\section*{Dose-rate sensitivity of a passivation oxide: inferring the bimolecular model from data}

\subsection*{Problem}

A SiO$_2$ passivation layer of thickness $L=1000$~nm covers a silicon linear circuit, and a test electrode holds it at a fixed low field. Identical samples receive the same dose $D=200$~Gy ($1~\mathrm{Gy}=1~\mathrm{J/kg}$) at three dose rates $R$. The areal density $N$ of radiation-induced interface traps is read afterwards. All readings are made up for this exercise and rounded as data are, so the inferred parameters belong to the model.

\begin{center}
\begin{tabular}{ccc}
\hline
Exposure $i$ & $R_i$ (Gy/s) & $N_i$ (cm$^{-2}$) \\
\hline
1 & $0.01$ & $1.76 \times 10^{11}$ \\
2 & $1$ & $3.16 \times 10^{10}$ \\
3 & $0.1$ & $8.72 \times 10^{10}$ \\
\hline
\end{tabular}
\end{center}

During exposure 2 the steady current density through the oxide is $j_2=1.7 \times 10^{-10}\ \mathrm{A/cm^2}$. When the beam is switched off, it falls to half in $t_{1/2}=0.062$~s. The errors are independent, with relative standard deviations $\sigma_N=2\%$ for each $N_i$, $\sigma_j=3\%$ for $j_2$ and $\sigma_t=5\%$ for $t_{1/2}$. Take $R_i$, $D$ and $L$ as free of error.

The model has four premises.
\begin{enumerate}
\item Electron--hole pairs that survive geminate recombination are generated uniformly, at the rate $G=gR$ per unit volume.
\item Electrons and holes have equal, uniform densities $n$. Both escape with the time constant $\tau$, and they recombine at the rate $kn^2$ per unit volume.
\item Each escaping pair carries one elementary charge $q$ through the external circuit, so $j=qLn/\tau$. A fraction $\eta$ of the escaping holes creates one permanent interface trap each.
\item The parameters $g$, $\tau$, $k$ and $\eta$ do not depend on dose, dose rate or time.
\end{enumerate}

(a) Derive the steady escaping fraction and $N(R)$. (b) Find what exposures 1 and 2 determine through $N_1$ and $N_2$. (c) Infer all four parameters. (d) Propagate the errors to first order. (e) Test the model on exposure 3 and project the damage to low dose rate.

\subsection*{Solution}

\paragraph{(a) Forward model.}
The carrier balance is
\begin{equation}
\frac{\mathrm{d}n}{\mathrm{d}t}=G-\frac{n}{\tau}-kn^2 .
\label{eq:balance}
\end{equation}
Let $n_s$ be the steady density and $f=n_s/(\tau G)$ the fraction of pairs that escape. Setting the derivative to zero and dividing by $G$ gives
\begin{equation}
f+\frac{R}{R_c}f^2=1,\qquad R_c=\frac{1}{gk\tau^2},
\label{eq:quadratic}
\end{equation}
whose positive root is
\begin{equation}
f=\frac{2}{1+\sqrt{1+4kG\tau^2}}=\frac{2}{1+\sqrt{1+4R/R_c}} .
\label{eq:f}
\end{equation}
Thus $f\to1$ for $R\ll R_c$, while $f\simeq(kG\tau^2)^{-1/2}=(R_c/R)^{1/2}$ for $R\gg R_c$.

We treat the whole exposure, of duration $D/R$, as steady; part (c) bounds the resulting error. The number of holes escaping per unit area is then $fGLD/R=fgLD$, so
\begin{equation}
N=Af,\qquad A=\eta gLD .
\label{eq:N}
\end{equation}
Differentiating \eqref{eq:quadratic} and substituting $(R/R_c)f^2=1-f$ gives the logarithmic slope
\begin{equation}
s\equiv-\frac{\mathrm{d}\ln f}{\mathrm{d}\ln(R/R_c)}=\frac{1-f}{2-f},\qquad 0<s<\frac12 .
\label{eq:s}
\end{equation}
Since $s>0$, the same dose makes more traps when it is delivered more slowly. This is the enhanced low-dose-rate sensitivity of the model.

\paragraph{(b) Inversion of the trap readings.}
The four parameters enter \eqref{eq:N} through the two combinations $A$ and $R_c$, so no set of steady trap readings can separate $k$ from $\tau$. Inserting $f=N/A$ in \eqref{eq:quadratic} gives
\begin{equation}
\frac{N_i}{A}+\frac{R_iN_i^2}{A^2R_c}=1 .
\end{equation}
For $i=1,2$ these are two linear equations in $1/A$ and $1/(A^2R_c)$. Their solution yields
\begin{equation}
\begin{aligned}
A&=\frac{N_1N_2\,(R_2N_2-R_1N_1)}{R_2N_2^2-R_1N_1^2},\\
R_c&=\frac{(R_2N_2^2-R_1N_1^2)^2}{N_1N_2\,(R_2N_2-R_1N_1)(N_1-N_2)} .
\end{aligned}
\label{eq:inverse}
\end{equation}
Both are positive if $1<N_1/N_2<\sqrt{R_2/R_1}$, and by the bounds in \eqref{eq:s} the model cannot produce a ratio outside this interval. The data qualify, with $N_1/N_2=5.57$ and $\sqrt{R_2/R_1}=10$. They give
\begin{equation}
A=2.41 \times 10^{11}\ \mathrm{cm^{-2}},\qquad R_c=0.0198\ \mathrm{Gy/s}.
\end{equation}
The escaping fractions $f_i=N_i/A$ are $f_1=0.730$ and $f_2=0.131$.

\paragraph{(c) The four parameters.}
The steady current density is $j_2=qLgR_2f_2$, which fixes $g$. After the beam is switched off at $t=0$, equation \eqref{eq:balance} becomes linear in $1/n$:
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}t}\,\frac1n=\frac{1}{\tau n}+k .
\end{equation}
Its solution is $1/n=(1/n_s+k\tau)\,e^{t/\tau}-k\tau$. Equation \eqref{eq:quadratic} gives $k\tau n_s=(1-f)/f$, and therefore
\begin{equation}
\frac{j(t)}{j(0)}=\frac{n(t)}{n_s}=\frac{f}{e^{t/\tau}-1+f},\qquad t_{1/2}=\tau\ln(1+f).
\end{equation}
The parameters now follow in turn:
\begin{equation}
\begin{aligned}
g&=\frac{j_2}{qLR_2f_2}=8.09 \times 10^{13}\ \mathrm{cm^{-3}\,Gy^{-1}},\\
\tau&=\frac{t_{1/2}}{\ln(1+f_2)}=0.503\ \mathrm{s},\\
k&=\frac{1}{gR_c\tau^2}=2.47 \times 10^{-12}\ \mathrm{cm^3/s},\\
\eta&=\frac{A}{gLD}=\frac{qR_2N_2}{j_2D}=0.149.
\end{aligned}
\label{eq:parameters}
\end{equation}

With $\tau$ known, the steady treatment can be checked. After switch-on, the deficit $u=n_s-n$ obeys $\mathrm{d}u/\mathrm{d}t=-u\,[1/\tau+k(n_s+n)]$, so it decays at least as fast as $e^{-t/\tau}$. The same holds for $n$ after switch-off. The two transients change $\int n\,\mathrm{d}t$ in opposite directions, each by less than $n_s\tau$, while the steady value is $n_sD/R$. The relative error of \eqref{eq:N} is thus below $\tau R/D$. For the shortest exposure this bound is $0.25\%$, smaller than $\sigma_N$.

\paragraph{(d) Propagation of errors.}
Let $\varepsilon_i$, $\varepsilon_j$ and $\varepsilon_t$ be the relative errors of $N_i$, $j_2$ and $t_{1/2}$, and write $\varepsilon_c=\delta\ln R_c$. Linearising \eqref{eq:N} with \eqref{eq:s} gives
\begin{equation}
\varepsilon_i=\delta\ln A+s_i\,\varepsilon_c ,
\label{eq:linear}
\end{equation}
where $s_1=0.212$ and $s_2=0.465$. With $\Delta=s_2-s_1=0.253$, the two equations give
\begin{equation}
\varepsilon_c=\frac{\varepsilon_2-\varepsilon_1}{\Delta},\qquad
\delta\ln A=\frac{s_2\varepsilon_1-s_1\varepsilon_2}{\Delta}.
\label{eq:errors}
\end{equation}
A calibration error common to both readings, $\varepsilon_1=\varepsilon_2$, passes into $A$ and leaves $R_c$ unchanged.

By \eqref{eq:f} and \eqref{eq:s}, $\delta\ln f_2=s_2\varepsilon_c$. Logarithmic differentiation of \eqref{eq:parameters} then gives
\begin{equation}
\begin{aligned}
\delta\ln g&=\varepsilon_j-s_2\varepsilon_c, &
\delta\ln\tau&=\varepsilon_t-ws_2\varepsilon_c,\\
\delta\ln k&=-\varepsilon_j-2\varepsilon_t+b\,\varepsilon_c, &
\delta\ln\eta&=\varepsilon_2-\varepsilon_j,
\end{aligned}
\end{equation}
with
\begin{equation}
w=\frac{f_2}{(1+f_2)\ln(1+f_2)}=0.941,\qquad b=(1+2w)s_2-1=0.340.
\end{equation}
The errors on the right of each expression are independent, so their variances add.

\begin{center}
\begin{tabular}{ccc}
\hline
Quantity & Relative standard deviation & Value (\%) \\
\hline
$R_c$ & $\sigma_c=\sqrt2\,\sigma_N/\Delta$ & $11.2$ \\
$A$ & $\sigma_N\sqrt{s_1^2+s_2^2}/\Delta$ & $4.0$ \\
$g$ & $\sqrt{\sigma_j^2+s_2^2\sigma_c^2}$ & $6.0$ \\
$\tau$ & $\sqrt{\sigma_t^2+w^2s_2^2\sigma_c^2}$ & $7.0$ \\
$k$ & $\sqrt{\sigma_j^2+4\sigma_t^2+b^2\sigma_c^2}$ & $11.1$ \\
$\eta$ & $\sqrt{\sigma_N^2+\sigma_j^2}$ & $3.6$ \\
\hline
\end{tabular}
\end{center}

The half-time makes the largest contribution to the error of $k$. The errors of $g$, $R_c$ and $\tau$ are correlated through $\varepsilon_c$, whose effects on $k$ partly cancel in the coefficient $b$.

\paragraph{(e) Test and projection.}
At the rate $R_3$, equations \eqref{eq:f} and \eqref{eq:s} give $f_3=0.357$ and $s_3=0.391$. The prediction is $\hat N_3=Af_3=8.60 \times 10^{10}\ \mathrm{cm^{-2}}$. Combining \eqref{eq:linear} with \eqref{eq:errors}, its error is
\begin{equation}
\delta\ln\hat N_3=\frac{(s_2-s_3)\,\varepsilon_1+(s_3-s_1)\,\varepsilon_2}{\Delta},
\end{equation}
with standard deviation $\sigma_p=1.5\%$. Reading 3 did not enter the inversion, so the normalised residual is
\begin{equation}
\frac{\ln(N_3/\hat N_3)}{\sqrt{\sigma_N^2+\sigma_p^2}}=0.56.
\end{equation}
The reading agrees with the model within one standard deviation.

The choice of dose rates controls the precision through $\Delta$. Using exposures 3 and 2 for the inversion replaces $s_1$ by $s_3$ and, at the same parameter values, raises the error of $A$ to $17\%$. If both rates lie far above $R_c$, both slopes tend to $1/2$ and $\Delta\to0$. In that limit $N=A\sqrt{R_c/R}$, and the readings fix the product $A\sqrt{R_c}$ but neither factor.

As $R\to0$ at the dose $D$, the trap density rises to $A$. Relative to exposure 2 the enhancement is $A/N_2=1/f_2$, with relative standard deviation $s_2\sigma_c$:
\begin{equation}
\frac{A}{N_2}=7.6\pm0.4.
\end{equation}
Under premises 1 to 4, a test at $1$~Gy/s underestimates the low-dose-rate trap density by this factor.

The plot below shows $N(R)$ at the dose $D=200$~Gy with the inferred $A$ and $R_c$, together with the limits $N=A$ and $N=A\sqrt{R_c/R}$, which meet at $R_c=0.0198$~Gy/s. The curve passes through readings 1 and 2 by construction, so only reading 3 tests it. Exposure 2 lies close to the square-root limit, and even the slowest exposure reaches only 73\% of the plateau $A$.

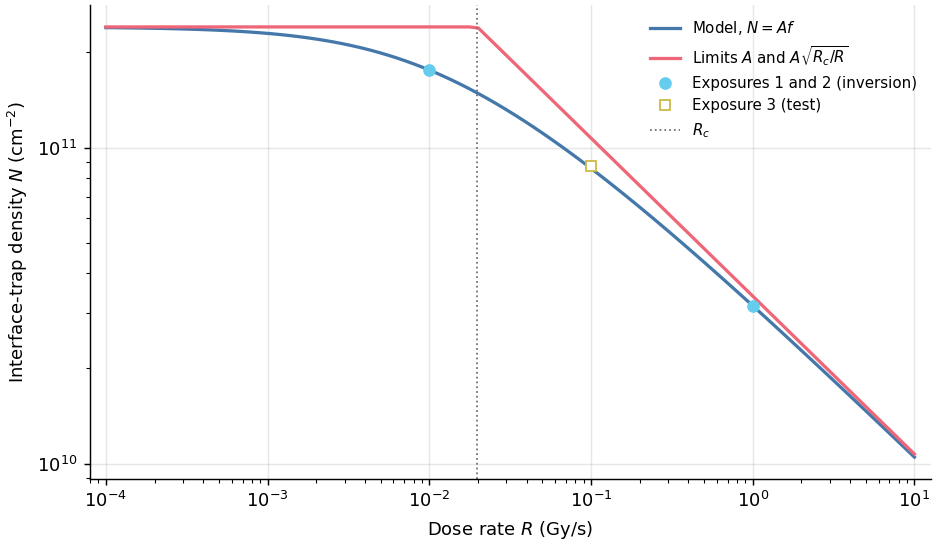

